# Closed reaction–diffusion point-spread function

**Student:** I don't see why deprotection needs its own blur function. By the end of the bake the acid from a narrow line has spread into a Gaussian of variance $2Dt$. I would blur the acid image with that Gaussian and stop.

**Lecturer:** That uses the acid's final position and discards its path. An ester group reacts with the acid that is near it at any moment of the bake, so we need a time integral. Let me fix the premises. Running time is $s$, the bake lasts from $s=0$ to $s=t$, and $x$ is the lateral position.

1. All deprotection takes place in the bake, at constant temperature. This is how the model represents a high-activation resist.
2. Exposure leaves an acid concentration $h_0(x)\ge 0$, bounded and uniform along the other two directions. The film is unbounded in $x$, and no acid crosses its top or bottom face.
3. The acid diffuses with a constant coefficient $D$. None is created, trapped, neutralised or consumed, so

$$\frac{\partial h}{\partial s}=D\,\frac{\partial^2 h}{\partial x^2},\qquad h(x,0)=h_0(x).$$

4. The ester groups do not move. Their protected fraction $m$ starts at 1 and obeys

$$\frac{\partial m}{\partial s}=-k\,h\,m ,$$

with a constant $k$.

**Student:** Acid appears in the rate, yet you say it isn't consumed.

**Lecturer:** It is a catalyst in the model. A tert-butyl ester unit $\mathrm{RCO_2C(CH_3)_3}$ becomes $\mathrm{RCO_2H}$ and isobutene, $\mathrm{C_4H_8}$. The atoms balance without the catalytic proton, which is returned.

## From the rate law to a time integral

**Student:** The rate law contains the product $hm$. That is nonlinear, so how can there be a point-spread function at all?

**Lecturer:** The acid equation does not contain $m$. We can therefore solve for $h$ first and treat it as a known function in the rate law. At fixed $x$, the rate law is then a linear ordinary differential equation for $m$, with solution

$$m(x,t)=e^{-E(x)},\qquad E(x)=k\int_0^t h(x,s)\,ds .$$

The exponent $E=-\ln m$ is linear in $h$, and $h$ is linear in $h_0$. The point-spread function belongs to $E$.

**Student:** Suppose the rate went as $h^2$ instead.

**Lecturer:** Then doubling $h_0$ would double $h$ and multiply the exponent by four. A convolution with a fixed kernel would multiply it by two. First order in acid is therefore a premise that the result needs.

## From the time integral to a kernel

**Lecturer:** For $s>0$, define

$$G(x,s)=\frac{1}{\sqrt{4\pi Ds}}\,e^{-x^2/(4Ds)} .$$

Differentiation gives

$$\frac{\partial G}{\partial s}=\left(\frac{x^2}{4Ds^2}-\frac{1}{2s}\right)G,\qquad
\frac{\partial^2 G}{\partial x^2}=\left(\frac{x^2}{4D^2s^2}-\frac{1}{2Ds}\right)G ,$$

so $G$ satisfies the diffusion equation. It has unit area and variance $2Ds$, and it tends to $\delta(x)$ as $s\to0^+$. The bounded solution for our initial acid is

$$h(x,s)=\int_{-\infty}^{\infty}G(x-x',s)\,h_0(x')\,dx' .$$

Insert this into $E$. Both $G$ and $h_0$ are non-negative, so Tonelli's theorem allows the two integrals to be exchanged:

$$E(x)=kt\int_{-\infty}^{\infty}K(x-x')\,h_0(x')\,dx',\qquad
K(x)=\frac1t\int_0^tG(x,s)\,ds .$$

The deprotection kernel is the acid Gaussian averaged over the bake.

**Student:** At small $s$ that Gaussian becomes infinitely tall at the centre. Your average might diverge there.

**Lecturer:** Test it. At $x=0$ the integrand is proportional to $s^{-1/2}$, which is integrable:

$$K(0)=\frac1t\int_0^t\frac{ds}{\sqrt{4\pi Ds}}=\frac{1}{\sqrt{\pi Dt}} .$$

The final acid Gaussian has $G(0,t)=1/\sqrt{4\pi Dt}$, so the deprotection kernel is twice as high at the centre.

## Doing the integral

**Student:** A finite value at one point is not a closed form.

**Lecturer:** Take $x>0$ and substitute $u=x/\sqrt{4Ds}$. Then

$$s=\frac{x^2}{4Du^2},\qquad ds=-\frac{x^2}{2Du^3}\,du,\qquad \frac{1}{\sqrt{4\pi Ds}}=\frac{u}{x\sqrt\pi}.$$

As $s$ runs from 0 to $t$, $u$ runs from infinity down to $u_0=x/\sqrt{4Dt}$. Reversing the limits absorbs the minus sign:

$$K(x)=\frac{x}{2Dt\sqrt\pi}\int_{u_0}^{\infty}\frac{e^{-u^2}}{u^2}\,du .$$

Integrate by parts, with $-1/u$ as the antiderivative of $1/u^2$:

$$\int_{u_0}^{\infty}\frac{e^{-u^2}}{u^2}\,du
=\frac{e^{-u_0^2}}{u_0}-2\int_{u_0}^{\infty}e^{-u^2}\,du
=\frac{e^{-u_0^2}}{u_0}-\sqrt\pi\,\operatorname{erfc}(u_0).$$

Here $\operatorname{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-u^2}du$. In the first term, $x/u_0=\sqrt{4Dt}$, and the prefactor becomes $\sqrt{4Dt}/(2Dt\sqrt\pi)=1/\sqrt{\pi Dt}$. The kernel is even because $G$ is even, so for either sign of $x$

$$\boxed{K(x)=\frac{e^{-x^2/(4Dt)}}{\sqrt{\pi Dt}}-\frac{|x|}{2Dt}\,\operatorname{erfc}\!\left(\frac{|x|}{\sqrt{4Dt}}\right)}$$

At $x=0$ the second term vanishes and the first reproduces the value found directly.

**Student:** There is a minus sign. Could the kernel go negative far from the line?

**Lecturer:** It is an average of positive functions, so it is positive at every $x$. The subtraction is a feature of the closed form, not of the chemistry.

## Area and variance

**Student:** Now you have to integrate error functions to get the width.

**Lecturer:** We can return to the time average. Its integrand is non-negative, so Tonelli's theorem applies again:

$$\int_{-\infty}^{\infty}K\,dx=\frac1t\int_0^t1\,ds=1,$$

$$\int_{-\infty}^{\infty}x^2K\,dx=\frac1t\int_0^t2Ds\,ds=Dt .$$

The mean is zero by symmetry, so the variance is $Dt$. The final acid distribution from the same line has variance $2Dt$. The factor of one half is the time average of $s/t$.

**Student:** Then I can repair my method: keep a Gaussian, but give it variance $Dt$.

**Lecturer:** Its second moment would agree, but its shape would not. A Gaussian of variance $2Ds$ has fourth moment $3(2Ds)^2$, so

$$\int_{-\infty}^{\infty}x^4K\,dx=\frac1t\int_0^t12D^2s^2\,ds=4(Dt)^2 .$$

The fourth moment divided by the squared variance is 4 for $K$ and 3 for a Gaussian. The kernel is therefore not a Gaussian of any width.

## The cusp

**Student:** The $|x|$ bothers me. Diffusion smooths corners, and you have produced one.

**Lecturer:** Differentiate for $x>0$:

$$K'(x)=-\frac{x\,e^{-x^2/(4Dt)}}{2Dt\sqrt{\pi Dt}}
-\frac{1}{2Dt}\operatorname{erfc}\!\left(\frac{x}{\sqrt{4Dt}}\right)
+\frac{x\,e^{-x^2/(4Dt)}}{2Dt\sqrt{\pi Dt}} .$$

The first and last terms cancel, leaving

$$K'(x)=-\frac{1}{2Dt}\operatorname{erfc}\!\left(\frac{x}{\sqrt{4Dt}}\right).$$

The slope tends to $-1/(2Dt)$ as $x\to0^+$. By symmetry it tends to $+1/(2Dt)$ as $x\to0^-$. The kernel has a finite peak with a corner, which is the cusp, and the slope jumps by $-1/(Dt)$.

**Student:** You have confirmed the corner, not explained it.

**Lecturer:** Integrate the diffusion equation for $G$ over the bake, in the sense of distributions. The left side gives the final acid minus the initial acid:

$$G(x,t)-\delta(x)=Dt\,K''(x).$$

The delta function on the left requires a slope jump of $-1/(Dt)$ on the right. The acid profile at any $s>0$ is smooth, but the time integral includes the start of the bake, and it retains the initial line as a corner.

**Student:** So every resist image would have corners?

**Lecturer:** No. Let $h_0$ be smooth with bounded derivatives. The same time integration gives

$$h(x,t)-h_0(x)=\frac{D}{k}\,E''(x).$$

The left side is bounded, so $E'$ has no jump. The corner belongs to the response to an infinitely narrow line.

## What happens to the deprotected fraction

**Student:** You have been describing $E$. I care about the deprotected fraction, $P=1-m$.

**Lecturer:** It follows from $P=1-e^{-E}$. For $E\ge0$,

$$E-\frac{E^2}{2}\le P\le E ,$$

so to first order in $E$ the deprotected fraction has the profile of $K$ convolved with $h_0$. At higher conversion we convolve first and apply the exponential afterwards. No small-conversion premise enters the formula for $E$.

**Student:** Does the exponential erase the cusp?

**Lecturer:** Consider a line source $h_0=N\delta(x)$, taken as the limit of narrow bounded distributions, with $N$ the acid per unit area of the plane $x=0$. Then $E=kNtK$, and the one-sided slopes of $P$ at the centre are

$$P'(0^\pm)=e^{-E(0)}E'(0^\pm)=\mp\frac{kN}{2D}\,e^{-E(0)} .$$

Since $E(0)=kN\sqrt{t/(\pi D)}$ is finite, the slopes are nonzero and opposite. The cusp survives.

## Is it really a point-spread function?

**Student:** Your source is a plane of acid, seen as a line from above. A point source should be a single spot.

**Lecturer:** Then take an unbounded three-dimensional medium, with the other premises unchanged, and let $r$ be the distance from the spot. The acid kernel becomes $(4\pi Ds)^{-3/2}e^{-r^2/(4Ds)}$. With $u=r/\sqrt{4Ds}$, its time average is

$$K_3(r)=\frac{1}{2\pi^{3/2}Dt\,r}\int_{r/\sqrt{4Dt}}^{\infty}e^{-u^2}du
=\frac{1}{4\pi Dt\,r}\operatorname{erfc}\!\left(\frac{r}{\sqrt{4Dt}}\right).$$

**Student:** That looks nothing like the boxed kernel.

**Lecturer:** Add up spots over a plane. Let $\rho$ be the distance within that plane, so $r^2=x^2+\rho^2$. At fixed $x$ this gives $\rho\,d\rho=r\,dr$, and

$$\int_0^\infty K_3(r)\,2\pi\rho\,d\rho
=\frac{1}{2Dt}\int_{|x|}^{\infty}\operatorname{erfc}\!\left(\frac{r}{\sqrt{4Dt}}\right)dr=K(x).$$

The last equality follows from the formula for $K'$ and the vanishing of $K$ at infinity. The line kernel is the point kernel summed over the two uniform directions.

## A periodic image

**Student:** Give me an image with many lines, rather than one line.

**Lecturer:** Let the initial acid have mean $H$, modulation $M$ between 0 and 1, and period $p$:

$$h_0(x)=H\,[1+M\cos(qx)],\qquad q=\frac{2\pi}{p}.$$

Each spatial derivative of the cosine supplies a factor $q$, so the diffusion equation gives

$$h(x,s)=H\,[1+M e^{-Dq^2s}\cos(qx)] .$$

Integrating over the bake,

$$E(x)=E_0\,[1+MT\cos(qx)],\qquad E_0=kHt,$$

$$T=\frac1t\int_0^te^{-Dq^2s}\,ds=\frac{1-e^{-g}}{g},\qquad g=q^2Dt .$$

Your original method would replace $T$ by the final acid factor $e^{-g}$. For $g>0$ the integrand decreases with $s$, so its average exceeds its final value: $T>e^{-g}$. Your method underestimates the modulation of $E$.

## Numerical illustration

**Student:** By how much? Take a 248 nm high-activation tert-butyl ester resist with a diffusion length of 30 nm.

**Lecturer:** We treat it as a model resist obeying the premises. A diffusion length needs a convention: here $L=\sqrt{2Dt}$, the root-mean-square acid displacement along $x$ at the end of the bake. The exposure wavelength does not enter separately, because the calculation starts from the acid image. Hence

$$Dt=\frac{L^2}{2},$$

which is 450 nm². The standard deviation of the deprotection kernel is $\sqrt{Dt}=L/\sqrt2$, or 21.2 nm. Its central height is 0.0266 nm⁻¹.

**Student:** And the full width at half height?

**Lecturer:** Set $v=|x|/L$ and divide $K$ by its central value. The half-height condition is

$$e^{-v^2/2}-v\sqrt{\frac{\pi}{2}}\,\operatorname{erfc}\!\left(\frac{v}{\sqrt2}\right)=\frac12 .$$

The left side decreases steadily from 1 to 0, because $K'<0$ for $x>0$, so there is one positive root, $v=$ 0.495. The full width is $2vL$, or 29.7 nm. The final acid Gaussian has full width $2L\sqrt{2\ln2}$, or 70.6 nm. The ratio of these widths is 0.420, smaller than the ratio of standard deviations, 0.707, because the two curves have different shapes.

Distance $|x|$ from the line is varied in the plot, with the diffusion length fixed at $L=$ 30 nm; the other half of each curve is its mirror image. The kernel $K$ reaches $x=0$ with a steep slope, which is one side of the cusp, at twice the height of the final acid Gaussian. Both Gaussians are flat there, and the one with the kernel's own variance $Dt$ still falls short of its peak.

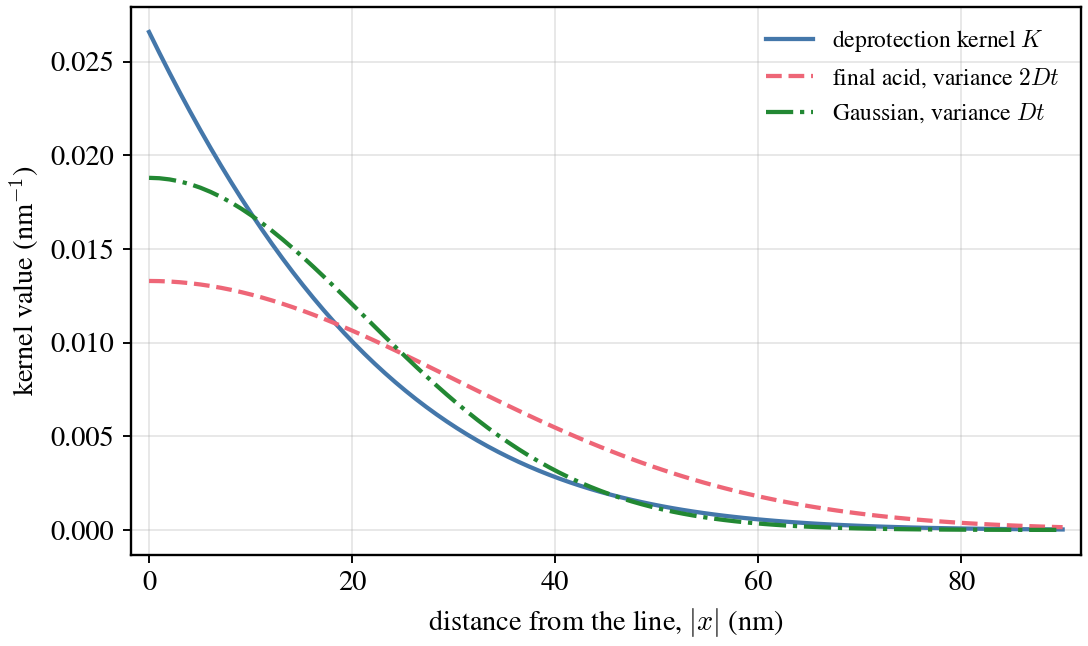

**Student:** Now the periodic image.

**Lecturer:** Assume a period $p$ of 200 nm, an initial modulation $M$ of 0.8 and a mean exponent $E_0$ of 1.5. Then $g=$ 0.444. The protected fractions follow from $m=e^{-E}$ at $\cos(qx)=\pm1$:

| Quantity | Time-averaged acid | Final acid used throughout |
|---|---:|---:|
| Factor multiplying $M$ | 0.807 | 0.641 |
| $m$ at the acid maximum | 0.0847 | 0.103 |
| $m$ at the acid minimum | 0.588 | 0.482 |
| Difference in $m$ | 0.503 | 0.378 |

**Student:** So my Gaussian makes the latent image look flatter than the model's reaction history makes it.

**Lecturer:** Yes. In this model the difference in protected fraction is 0.503 with the time-averaged kernel and 0.378 with the final Gaussian. These two values depend on the assumed $p$, $M$ and $E_0$ as well as on the diffusion length; the kernel's variance, $Dt$, follows from the diffusion length alone.